# Small-$r$ exponents and the $p_{1/2}$ local orbital

## Premises and radial equations

Consider one electron in a local spherical potential $V(r)$ inside an atomic sphere of radius $R$. We use Hartree atomic units, in which $c=1/\alpha$, and write $\zeta=Z\alpha$. The energy $E$ excludes the rest energy. The Dirac spinor is

$$
\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa m}\\ iQ(r)\,\Omega_{-\kappa m}\end{pmatrix},
$$

where $P$ and $Q$ are the large and small radial components. The spin-angular functions obey $\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m}=-(\kappa+1)\Omega_{\kappa m}$, and their phases are fixed by $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$. Here $\kappa=l$ for $j=l-\tfrac12$ and $\kappa=-(l+1)$ for $j=l+\tfrac12$, so that $\kappa(\kappa+1)=l(l+1)$ in both cases. The $p_{1/2}$ state has $\kappa=1$ and the $p_{3/2}$ state has $\kappa=-2$.

The derivation rests on four premises.

1. The nucleus is a point charge: near the origin $rV(r)$ is a convergent power series whose value at $r=0$ is $-Z$.
2. The coupling satisfies $0<\zeta<1$.
3. The mass function $M(r)=1+[E-V(r)]/2c^2$ is positive throughout the sphere.
4. An admissible solution has a finite potential energy, so that $\int P^2\,dr/r$ converges at the origin.

With a prime for $d/dr$, the stated conventions give

$$
\boldsymbol\sigma\cdot\mathbf p\,\frac{f}{r}\,\Omega_{\kappa m}=\frac ir\left(f'+\frac{\kappa}{r}f\right)\Omega_{-\kappa m}.
$$

Applying this to each half of the spinor reduces the Dirac equation to

$$
P'+\frac{\kappa}{r}P=2Mc\,Q, \tag{1}
$$

$$
Q'-\frac{\kappa}{r}Q=-\frac{E-V}{c}\,P. \tag{2}
$$

## The scalar-relativistic equation

By premise 3 we may solve (1) for $Q$. Differentiating the result gives

$$
Q'-\frac{\kappa}{r}Q=\frac{1}{2Mc}\left[P''-\frac{\kappa(\kappa+1)}{r^2}P-\frac{M'}{M}\left(P'+\frac{\kappa}{r}P\right)\right].
$$

We insert this in (2) and replace $\kappa(\kappa+1)$ by $l(l+1)$. The remaining dependence on $j$ sits in the bracket that multiplies $M'/M$, which splits as

$$
P'+\frac{\kappa}{r}P=\left(P'-\frac{P}{r}\right)+\frac{\kappa+1}{r}P .
$$

The last term contains the eigenvalue of $-\boldsymbol\sigma\cdot\mathbf L$ and is the spin–orbit coupling. The scalar-relativistic equation, in the Koelling–Harmon form, is defined by deleting this term and keeping $M(r)$ everywhere else. Both theories are therefore cases of one equation,

$$
P''-\frac{M'}{M}\left(P'-\frac{\eta}{r}P\right)+\left[2M(E-V)-\frac{l(l+1)}{r^2}\right]P=0, \tag{3}
$$

with $\eta=-\kappa$ for the Dirac equation and $\eta=1$ for the scalar-relativistic equation. We call the admissible solutions with $\eta=1$ scalar functions.

## Exponents at the origin

By premise 1 the mass function diverges as $Z/(2c^2r)$ when $r\to0$. Hence

$$
2Mc\,r\to\zeta,\qquad \frac{rM'}{M}\to-1,\qquad 2M(E-V)\,r^2\to\zeta^2. \tag{4}
$$

The spin–orbit term in (3) thus grows as $r^{-2}$, the same power as the centrifugal term, and takes part in fixing the leading power of $P$.

All three expressions in (4) are power series in $r$, so the origin is a regular singular point of (3). By the theorem of Frobenius there is a solution

$$
P=r^{\gamma}\left(1+b_1r+b_2r^2+\dots\right), \tag{5}
$$

where $\gamma$ is the larger root of the indicial equation. To find that equation we insert (5) in (3), use (4), and collect the coefficient of $r^{\gamma-2}$:

$$
\gamma(\gamma-1)+(\gamma-\eta)+\zeta^2-l(l+1)=0,
$$

that is,

$$
\gamma^2=l(l+1)+\eta-\zeta^2. \tag{6}
$$

Premise 2 makes the right side positive in both theories. The solution belonging to the negative root makes $\int P^2\,dr/r$ diverge and is excluded by premise 4. For $\eta=-\kappa$ we have $l(l+1)+\eta=\kappa^2$, and the two exponents are

$$
\boxed{\;\gamma_{\mathrm{Dirac}}=\sqrt{\kappa^2-\zeta^2},\qquad \gamma_{\mathrm{scalar}}=\sqrt{l(l+1)+1-\zeta^2}\;} \tag{7}
$$

Neither depends on $E$ or on the part of $V$ that is finite at the nucleus. For $l=0$ the two coincide, since $\kappa+1=0$ and there is no spin–orbit term to delete. For $l=1$ we label the Dirac exponents by $j$ and call the scalar one $\gamma_p$:

$$
\gamma_{1/2}=\sqrt{1-\zeta^2},\qquad \gamma_p=\sqrt{3-\zeta^2},\qquad \gamma_{3/2}=\sqrt{4-\zeta^2}.
$$

For every $\zeta$ allowed by premise 2,

$$
\gamma_{1/2}<1<\gamma_p<\gamma_{3/2}. \tag{8}
$$

The amplitude $P/r\propto r^{\gamma-1}$ therefore diverges at the nucleus for $p_{1/2}$, while it vanishes there for $p_{3/2}$ and for the scalar $p$ function.

## The ratio of the components

If $P$ begins as $r^\gamma$, the left side of (1) begins as $(\gamma+\kappa)r^{\gamma-1}$. By (4) the right side tends to $\zeta Q/r$. Thus $Q$ begins with the same power as $P$, and

$$
\lim_{r\to0}\frac PQ=\frac{\zeta}{\gamma+\kappa}. \tag{9}
$$

Equation (2) gives in the same way $(\gamma-\kappa)Q=-\zeta P$ at leading order. Combined with (9), this returns $\gamma^2=\kappa^2-\zeta^2$, in agreement with (7). For $p_{1/2}$,

$$
\boxed{\;\lim_{r\to0}\frac PQ=\frac{\zeta}{1+\gamma_{1/2}}\;} \tag{10}
$$

This ratio is less than one, so the small component is the larger of the two at the nucleus. Using $\zeta^2=(1-\gamma_{1/2})(1+\gamma_{1/2})$, its share of the density there is

$$
\lim_{r\to0}\frac{Q^2}{P^2+Q^2}=\frac{1+\gamma_{1/2}}{2}.
$$

The spherically averaged density $(P^2+Q^2)/4\pi r^2$ behaves as $r^{2\gamma-2}$. For $p_{1/2}$ it diverges at the origin, and the enclosed charge remains finite because $\gamma_{1/2}>0$.

## What a finite scalar basis misses

Take a basis whose large components inside the sphere are finite sums of scalar functions, at any chosen energies, and of their energy derivatives, each multiplied by a spherical harmonic and a spin state. Project any combination of these basis functions on $\Omega_{1m}$, the angular part of the $p_{1/2}$ large component. Since $\Omega_{1m}$ is built from harmonics with $l=1$, all other $l$ drop out. This includes the scalar $s$ functions, although they have the exponent $\gamma_{1/2}$. What remains is a radial function

$$
F(r)=\sum_{i=1}^{N}c_i\,u_i(r),
$$

in which each $u_i$ is a scalar $p$ function or one of its energy derivatives.

The exponent in (5) is independent of energy, so differentiation with respect to $E$ changes the coefficients of the series and leaves the prefactor alone. Every $u_i$ is therefore $r^{\gamma_p}$ times a power series, and so is $F$. A nonzero $F$ begins with $r^{\gamma_p+n}$ for some integer $n\ge0$: cancellation between the terms can raise the leading power but cannot lower it. By (8), for any choice of the $c_i$,

$$
\frac{F(r)}{P_{1/2}(r)}=O\!\left(r^{\gamma_p-\gamma_{1/2}}\right)\to0\qquad(r\to0). \tag{11}
$$

The relative error of $F$ tends to one, and the error in the amplitude, $(P_{1/2}-F)/r$, diverges as $r^{\gamma_{1/2}-1}$. Diagonalising the spin–orbit operator in this basis selects particular $c_i$, so (11) holds for the resulting eigenvectors too.

Supplying $F$ with a small component through (1), with $\kappa=1$, does not remove the defect. By (9) the ratio of the components at the origin is then $\zeta/(1+\gamma_p+n)$, which is smaller than the value (10). The density vanishes at the nucleus, where the Dirac density diverges.

For $p_{3/2}$ the exponents also differ, but both exceed one, so the amplitude error $(P_{3/2}-F)/r$ tends to zero. Within the $p$ shell the divergent error belongs to $p_{1/2}$ alone. These are pointwise statements about a finite basis under premises 1–4.

## The local orbital

By (11), a finite basis that reproduces the leading $p_{1/2}$ behaviour must contain a function with the exponent $\gamma_{1/2}$. Let $P_{1/2}$ now be the solution of (1) and (2) with $\kappa=1$ at a chosen energy $E_0$. Let $u$ be a scalar $p$ function and $\dot u$ its energy derivative. Define

$$
\phi(r)=P_{1/2}(r)+A\,u(r)+B\,\dot u(r),\qquad r\le R,
$$

and require $\phi(R)=\phi'(R)=0$, so that $\phi$ joins smoothly to zero outside the sphere. Provided that $W=u\dot u'-u'\dot u$ is nonzero at $R$, Cramer's rule gives

$$
A=\frac{P_{1/2}'\,\dot u-P_{1/2}\,\dot u'}{W},\qquad B=\frac{P_{1/2}\,u'-P_{1/2}'\,u}{W},
$$

with all functions evaluated at $R$. The function $(\phi/r)\,\Omega_{1m}$ is the large component of the $p_{1/2}$ local orbital. Its small component, formed from (1) at $E_0$, also vanishes at $R$.

The added terms are of order $r^{\gamma_p}$, so $\phi$ keeps the exponent $\gamma_{1/2}$ and the ratio (10). Now take a $p_{1/2}$ solution at any other energy and subtract the multiple of $\phi$ that has the same leading coefficient. The remainder consists of terms of order $r^{\gamma_{1/2}+1}$ and $r^{\gamma_p}$. Both exponents exceed one, so one added radial function turns the divergent amplitude error into one that vanishes at the nucleus.

## Illustration: the 5p semicore shell of gold

Gold has $Z$ = 79, so $\zeta$ = 0.5765. For a point nucleus, (7) and (9) give the following values. In the scalar row the small component is formed from (1) with $\kappa=1$.

| Function | Exponent $\gamma$ | Density power $2\gamma-2$ | $P/Q$ at $r=0$ |
|---|---|---|---|
| $p_{1/2}$ | 0.8171 | −0.366 | 0.317 |
| scalar $p$ | 1.633 | 1.27 | 0.219 |
| $p_{3/2}$ | 1.915 | 1.83 | −6.79 |

The small component carries a fraction 0.909 of the $p_{1/2}$ density at the nucleus.

To follow the functions away from the origin, take the model potential $V=-Z/r+V_0$ in the innermost region. The constant stands for the potential of the other electrons and has the assumed value $V_0$ = 13 keV. The 5p level is placed at an assumed energy $E$ = −60 eV. The inner potential and $E$ fix the admissible solution in this region up to a factor, and the numbers that follow belong to this model. Define

$$
r_0=\frac{Z}{2c^2+E-V_0},\qquad x=\frac{r}{r_0},\qquad \epsilon=\frac{E-V_0}{2c^2+E-V_0},
$$

which gives $r_0$ = 113 fm and $\epsilon$ = −0.0129. Then $rM'/M=-1/(1+x)$ and $2M(E-V)r^2=\zeta^2(1+x)(1+\epsilon x)$. For $l=1$, equation (3) becomes

$$
x^2\frac{d^2P}{dx^2}+\frac{1}{1+x}\left(x\frac{dP}{dx}-\eta P\right)+\left[\zeta^2(1+x)(1+\epsilon x)-2\right]P=0 .
$$

We multiply by $1+x$, insert $P=\sum_n a_nx^{\gamma+n}$, and eliminate $\eta$ with (6). The coefficient of $x^{\gamma+n}$ gives

$$
n(n+2\gamma)\,a_n=-\left[(\gamma+n-1)(\gamma+n-2)-2+\zeta^2(2+\epsilon)\right]a_{n-1}-\zeta^2(1+2\epsilon)\,a_{n-2}-\zeta^2\epsilon\,a_{n-3},
$$

with $a_0=1$ and $a_n=0$ for $n<0$. The series converges for $|x|<1$, because the nearest other singular point is $x=-1$. Summing sixteen terms and scaling each function to one at $x=1/2$ yields:

| $x$ | $r$ (fm) | $P_{1/2}$ | scalar $P$ | $P_{3/2}$ |
|---|---|---|---|---|
| 1/2 | 56.4 | 1 | 1 | 1 |
| 1/4 | 28.2 | 0.509 | 0.319 | 0.271 |
| 1/8 | 14.1 | 0.272 | 0.102 | 0.0726 |
| 1/16 | 7.05 | 0.149 | 0.0328 | 0.0194 |

At the smallest radius listed, the $p_{1/2}$ function exceeds the scalar function by a factor of 4.55. The scalar function exceeds the $p_{3/2}$ function by the smaller factor 1.70. Raising the energy of the scalar function by 60 eV, with the radii and the scaling point held fixed in $r$, changes its last entry by a relative amount of 1.9 × 10⁻⁶. Further inward the ratio of the $p_{1/2}$ function to the scalar function grows without bound, as $r^{-\delta}$ with $\delta=\gamma_p-\gamma_{1/2}$ = 0.816, whereas its ratio to the local orbital $\phi$ built at the 5p energy tends to one.

Can the scalar function follow either Dirac amplitude toward the nucleus? The plot shows the three amplitudes $P/r$ on logarithmic axes for gold with a point nucleus, $V_0$ = 13 keV and $E$ = −60 eV, each scaled to one at $x=1/2$. Toward the origin the curves become straight lines of slope $\gamma-1$: the scalar and $p_{3/2}$ amplitudes both fall to zero, with slopes 0.633 and 0.915, while the $p_{1/2}$ amplitude, with slope −0.183, keeps rising.

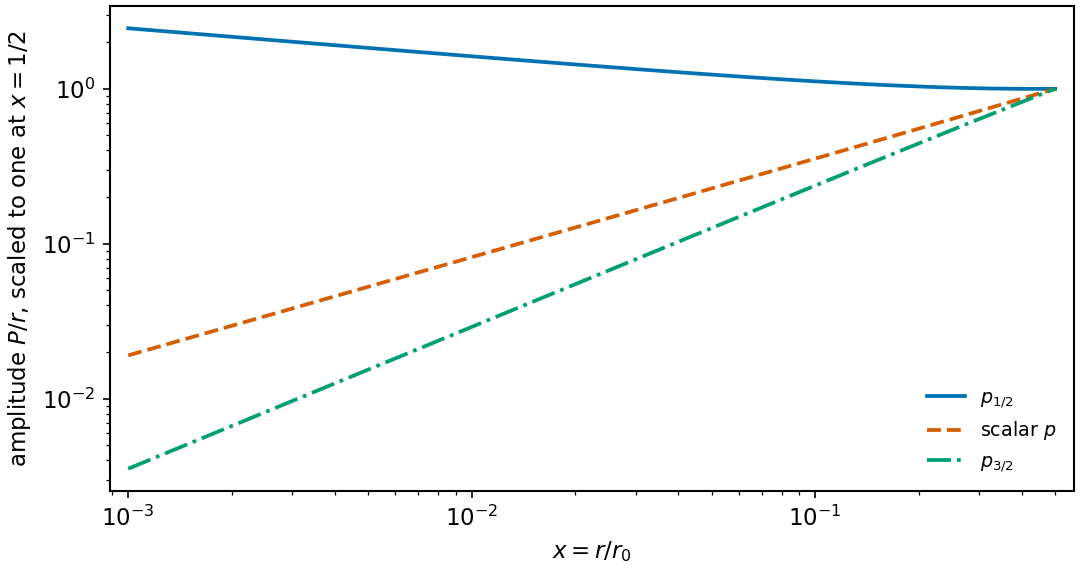

